\section*{Logarithmic recovery from a broad trap distribution}

Electrons held in border traps of a gate oxide raise the threshold of a model n-channel Ga$_2$O$_3$ transistor. Filling stops at $t=0$. Each trap then empties by first-order emission over a barrier $E$ at the rate $\nu e^{-E/kT}$, with a common prefactor $\nu$ and no retrapping. Let $D(E)$ be the filled-trap density per area and energy at $t=0$.

\subsection*{Step 1: which traps are emptying?}

The filled density is $n_t=\int D(E)\,e^{-x}\,dE$, where $x=\nu t\,e^{-E/kT}$. Since $dx/d\ln t=x$,
\begin{equation}
S\equiv-\frac{dn_t}{d\ln t}=\int D(E)\,x e^{-x}\,dE .
\end{equation}

\textbf{Predict:} the weight $xe^{-x}$ peaks at $x=1$, so at $E=kT\ln\nu t$. Is its mean energy there too?

\textbf{Answer:} no. With $dE=-kT\,dx/x$ and energy limits sent to $\pm\infty$, the weight has area $kT$. From $\int_0^\infty e^{-x}\ln x\,dx=-\gamma$, with $\gamma$ Euler's constant, its mean is
\begin{equation}
E^*=kT(\ln\nu t+\gamma).
\end{equation}

\subsection*{Step 2: the smallest model}

A constant density has the same value at every energy and cannot locate $E^*$. Two basis functions, $1$ and $E$, can:
\begin{equation}
D(E)=A\,(1+E/E_s),\qquad 0\le E\le E_m .
\end{equation}
Put $x_0=\nu t$, $x_m=\nu t\,e^{-E_m/kT}$ and $\mathrm{E}_1(x)=\int_x^\infty e^{-u}\,du/u$. Integration by parts gives
\begin{equation}
\frac{S}{kT}=D(E_m)e^{-x_m}-D(0)e^{-x_0}-\frac{A\,kT}{E_s}\left[\mathrm{E}_1(x_m)-\mathrm{E}_1(x_0)\right].
\end{equation}

\textbf{Predict:} what remains when the edges are far away?

\textbf{Answer:} regrouping gives the identity
\begin{equation}
\begin{aligned}
\frac{S}{kT}&=D(E^*)-\delta_m-\delta_0,\\
\delta_m&=D(E_m)(1-e^{-x_m})+\frac{A\,kT}{E_s}\left[\mathrm{E}_1(x_m)+\gamma+\ln x_m\right],\\
\delta_0&=D(0)e^{-x_0}-\frac{A\,kT}{E_s}\mathrm{E}_1(x_0).
\end{aligned}
\end{equation}
At fixed $t$, $\delta_m\to0$ as $E_m\to\infty$; $\delta_0\to0$ as $\nu t\to\infty$. What remains is $S=kT\,D(E^*)$.

\subsection*{Step 3: numbers}

Treat the trapped charge as a sheet at the oxide--semiconductor interface. The threshold shift is then $\Delta V=q n_t/C$, with $q$ the elementary charge and $C=\varepsilon_r\varepsilon_0/d$. Take $T=$ 400 K and these assumed parameters: $\nu=$ 10¹² s$^{-1}$, $A=$ 10¹¹ cm$^{-2}$\,eV$^{-1}$, $E_s=$ 1 eV, $E_m=$ 1.4 eV, $\varepsilon_r=$ 4, $d=$ 50 nm. The recovery slope per decade is $(q/C)\,S\ln 10$.

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $E^*$ (eV) & model (mV) & $kT\,D(E^*)$ law (mV) & relative shortfall\\
\hline
1 & 0.972 & 35.41 & 35.41 & 2.8 × 10⁻⁶\\
100 & 1.13 & 38.25 & 38.26 & 2.6 × 10⁻⁴\\
10⁴ & 1.29 & 40.12 & 41.11 & 0.024
\end{tabular}
\end{center}

The shortfall grows down the table as $x_m$ rises: the emptying window approaches the upper edge.

How long does the $kT\,D(E^*)$ law hold before the upper edge cuts off the recovery? The plot shows both slopes against time at $T=$ 400 K and $E_m=$ 1.4 eV, with the other parameters as in the table. The model first follows the law's slow rise, turns down well before $x_m=1$, and then falls towards zero while the law keeps rising.

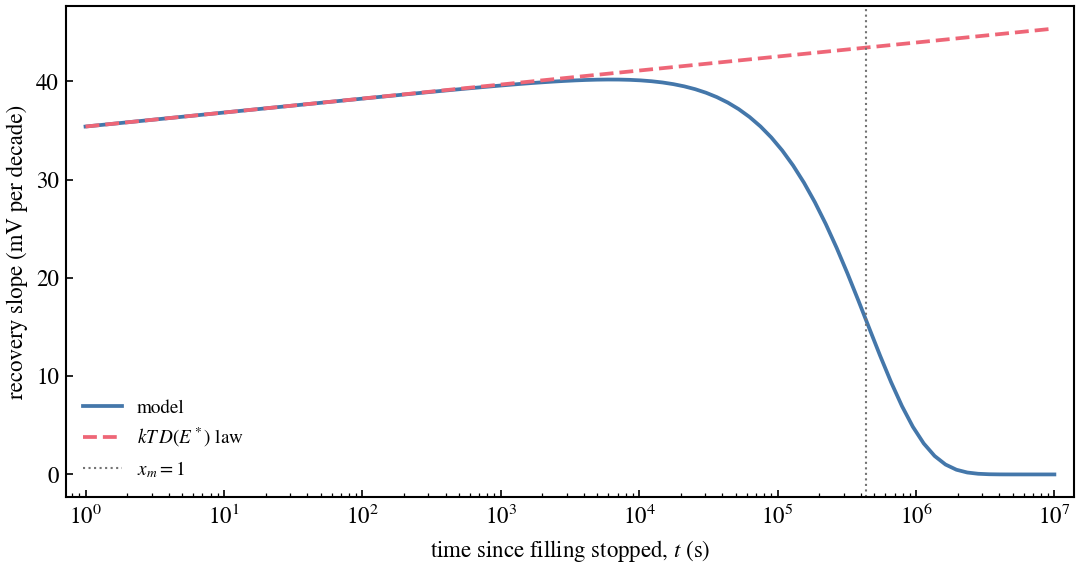

\subsection*{Step 4: the general statement}

\textbf{Predict:} which derivative of a smooth $D$ gives the first correction?

\textbf{Answer:} the second. Expanding about the mean $E^*$ removes the first-derivative term. The weight has variance $\pi^2(kT)^2/6$, so with distant edges
\begin{equation}
-\frac{dn_t}{d\ln t}=kT\left[D(E^*)+\frac{\pi^2}{12}(kT)^2D''(E^*)+\cdots\right].
\end{equation}
The leading term holds when $D$ varies slowly over $kT$. The linear model has $D''=0$, which leaves its edge terms as the whole difference.

For flat $D=A$ and distant edges, integration over $\ln t$ gives
\begin{equation}
\Delta V(t_1)-\Delta V(t_2)=\frac{q\,kT A}{C}\ln\frac{t_2}{t_1}.
\end{equation}
Recovery is linear in log time, here 18.0 mV per decade.